Student: Take a model CCD, 250 µm thick and fully depleted, under uniform light. The mean charge is μ = 100000 electrons per pixel, and each stored electron changes its own pixel's collecting area by an assumed fraction a₀₀ = -1.5 × 10⁻⁶. If I double the exposure time, the photon noise variance should double. Why would it not?

Lecturer: Because a pixel that is ahead of the mean has a smaller area and collects more slowly from then on. Let me fix the premises first. Photons arrive as a Poisson process and each gives one electron. V is the variance of the electron number N in one pixel over repeated exposures. Read noise, dark current and fixed differences between pixels are left out. Areas are in units of the undisturbed pixel area and respond linearly to the stored charges.

Student: Then the mean must bend too. If every pixel shrinks as it fills, the signal at twice the time is less than twice the signal.

Lecturer: They cannot all shrink, since together they tile the same surface. Write the area of a pixel as A = 1 + a₀₀N + Σ′ aₖNₖ, where Σ′ runs over the other pixels. With equal charge in identical pixels, each must have A = 1. Hence a₀₀ + Σ′ aₖ = 0. All pixels have the same mean μ, so the mean area stays 1 and μ grows in proportion to the exposure.

Student: So the mean is straight and the variance is bent. Show me the factor.

Lecturer: Use μ itself as the clock. While the mean grows by dμ, a pixel receives an electron with probability A dμ, and that electron raises N² by (N + 1)² − N². Therefore

dV/dμ = 2⟨NA⟩ + ⟨A⟩ − 2μ.

By the sum rule, A = 1 + a₀₀(N − μ) + Σ′ aₖ(Nₖ − μ). Neglect the covariances between N and the neighbours' charges. Then ⟨NA⟩ = μ + a₀₀V and ⟨A⟩ = 1, which gives

dV/dμ = 1 + 2a₀₀V, with V = 0 at μ = 0.

The solution is

V = [exp(2a₀₀μ) − 1]/(2a₀₀) = μ + a₀₀μ² + terms from μ³ on.

Student: You dropped the neighbours just after telling me that they take up the lost area. That looks inconsistent.

Lecturer: Their mean charges are kept, through the sum rule. What is dropped is their feedback on the variance, the term 2Σ′ aₖCₖ in dV/dμ, where Cₖ is the covariance with pixel k. Let the influence between two pixels be the same in both directions. To lowest order, dCₖ/dμ = 2aₖμ, so Cₖ = aₖμ². The dropped term then starts as 2Σ′ aₖ²μ², and it adds (2/3)Σ′ aₖ²μ³ to V. The term a₀₀μ² is untouched. The exponential belongs to the model without this feedback, and that is the model we use for the numbers.

Student: Fine. What is the starting point?

Lecturer: Define y = −2a₀₀μ, which is 0.30 here. The exponential gives V = 8.639 × 10⁴ electrons², against μ = 100000 for pure Poisson statistics. The second-order form gives 8.500 × 10⁴. Now change one thing at a time, and commit to a sign and a size before you calculate.

Student: First change: double the exposure time. More light, more variance, but less than double. I have no size, though.

Lecturer: Cut the long exposure into two halves. The second half creates its own variance V(μ), just as the first did. The variance left by the first half is damped meanwhile. An excess δ in a pixel reduces its area, so on average dδ/dμ = a₀₀δ. Over the second half δ shrinks by exp(a₀₀μ), and its square by exp(2a₀₀μ) = e⁻ʸ. So

V(2μ) = V(μ)(1 + e⁻ʸ).

Student: With e⁻ʸ roughly 1 − y, I predict the factor 1 + (1 − y), which is 1.70.

Lecturer: And since e⁻ʸ is larger than 1 − y, the true factor lies above your estimate. The calculation gives V = 1.504 × 10⁵ electrons², a factor of 1.741. The variance rises, but the ratio V/μ drops from 0.864 to 0.752.

Compare the exponential with the Poisson line V = μ and with the second-order form, all drawn against μ at fixed a₀₀ = -1.5 × 10⁻⁶. The three start out together, but by the doubled exposure the exponential lies well below the Poisson line. The second-order form bends too far and lies below the exponential.

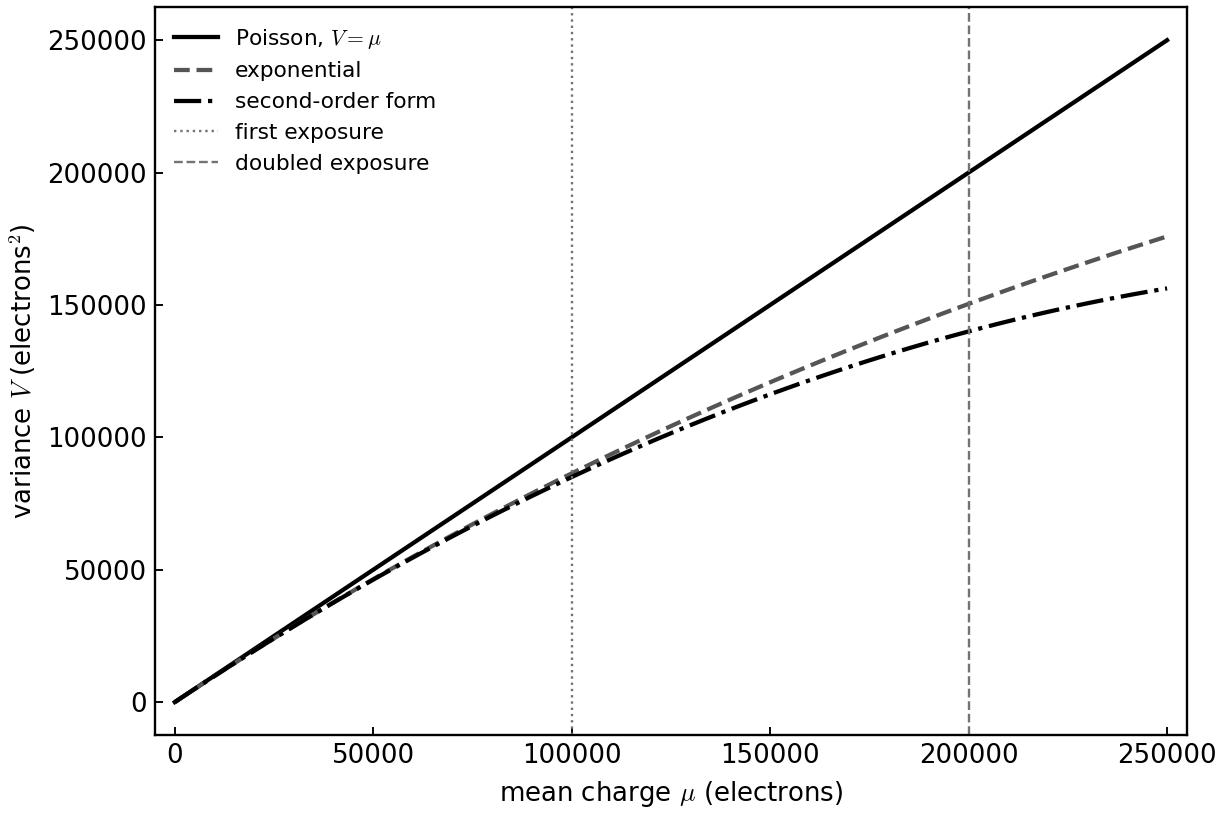

Student: Second change: keep μ at its first value and double the magnitude of a₀₀. This time nothing extra is collected, so V falls. The shortfall μ − V should double, because each electron pushes twice as hard.

Lecturer: The sign is right. The doubling holds for the second-order term. But look at the structure: V/μ = (1 − e⁻ʸ)/y depends on a₀₀ and μ through their product alone. Doubling a₀₀ must therefore give the same V/μ as doubling the exposure did.

Student: Then V at fixed μ is multiplied by (1 + e⁻ʸ)/2, roughly 1 − y/2. I predict a factor of 0.850.

Lecturer: Calculated: V = 7.520 × 10⁴ electrons², a factor of 0.870. The shortfall grows by a factor of 1.82, which is less than double. As V falls, the restoring term 2a₀₀V has less variance to act on.

Student: Third change, and here I expect trouble. Make the internal field stronger. Does a stronger field not make the whole effect stronger?

Lecturer: Specify which field. Multiply every electrode potential and the fixed charge density by s = 1.5. Assume that the sensor stays fully depleted, that the stored packets keep their positions and shapes, and that photoelectrons drift along field lines without diffusion. By superposition, the total field is sE₀ + E₁. Here E₀ is the old field without stored electrons, and E₁ is the field of the stored electrons with the electrodes held at zero potential.

Student: E₁ has not changed, so the push is the same. Then a₀₀ is the same.

Lecturer: The push is the same, but the boundary between pixels is made of field lines, and those depend on the direction of the total field. The direction of sE₀ + E₁ equals that of E₀ + E₁/s. So N stored electrons now shift the boundary as N/s electrons did before. The area is linear in the charge, and a₀₀ becomes a₀₀/s.

Student: So a stronger drift field weakens the effect, and V rises towards μ. To second order the rise is |a₀₀|μ²(1 − 1/s), which is 5000 electrons².

Lecturer: That is an upper bound. Write V as the integral of exp(−2|a₀₀|z) over z from 0 to μ. Its derivative with respect to |a₀₀| has a magnitude below the integral of 2z, which is μ². The calculation gives V = 9.063 × 10⁴ electrons², a rise of 4240.

Student: And the thickness? You have not used the 250 µm at all.

Lecturer: It enters V through a₀₀. Once a₀₀ and μ are fixed, the formula has no further place for it.

Student: Fourth change: keep the total light, but read the sensor halfway, clear it, and add the two images in software. Same total electrons, same mean. I say the variance is the same.

Lecturer: Follow an excess from the first half. In the single exposure, what does it do during the second half?

Student: It shrinks its pixel and is partly damped. After clearing, the charge is gone, so it cannot damp anything. The variance must go up.

Lecturer: Yes. The two images are independent, so their variances add to twice V(μ/2). A single exposure gives V(μ/2)(1 + e^(−y/2)). The rise is the difference, V(μ/2)(1 − e^(−y/2)). Since V(μ/2) is less than μ/2 and 1 − e^(−y/2) is less than y/2, the rise is less than |a₀₀|μ²/2.

Student: That bound is 7500 electrons². So I predict a rise somewhat below it.

Lecturer: The calculated sum has V = 9.286 × 10⁴ electrons², a rise of 6470. It remains below the Poisson value μ, because damping still acts inside each half.

Student: Fifth change: a lamp twice as bright for half the time, read once. Charge builds up faster, so there is less time for damping.

Lecturer: Less time, but more arrivals per unit time. The differential equation contains μ and no time. If a₀₀ does not depend on the arrival rate, both factors cancel and the change in V is zero. What damps an excess is the number of later electrons that the pixel fails to collect, and that number is set by the later mean charge.

Student: Last one. The lamp drifts up by 1 percent at fixed exposure time. Surely for such a small step V follows μ and rises by 1 percent.

Lecturer: A small step does not remove the bend, because you start from a charged pixel. The local slope is dV/dμ = e⁻ʸ, so the relative response is

d ln V / d ln μ = μe⁻ʸ/V = y/(eʸ − 1).

Student: For positive y, eʸ − 1 is larger than y, so the response is below 1. Here it is 0.857. I predict a rise of 0.857 percent.

Lecturer: The full formula gives 0.856 percent. Now use the same expression for a small change in |a₀₀| at fixed μ.

Student: V is μ times a function of y. A relative change in |a₀₀| changes y as a change in μ would, but without the factor μ in front. So I subtract 1:

d ln V / d ln |a₀₀| = y/(eʸ − 1) − 1.

That is −0.143. A 1 percent increase in |a₀₀| lowers V by about 0.143 percent.

Lecturer: So the two signs differ for a clear reason. More exposure adds fresh Poisson variance faster than damping removes the old. A larger |a₀₀| adds damping and no fresh variance.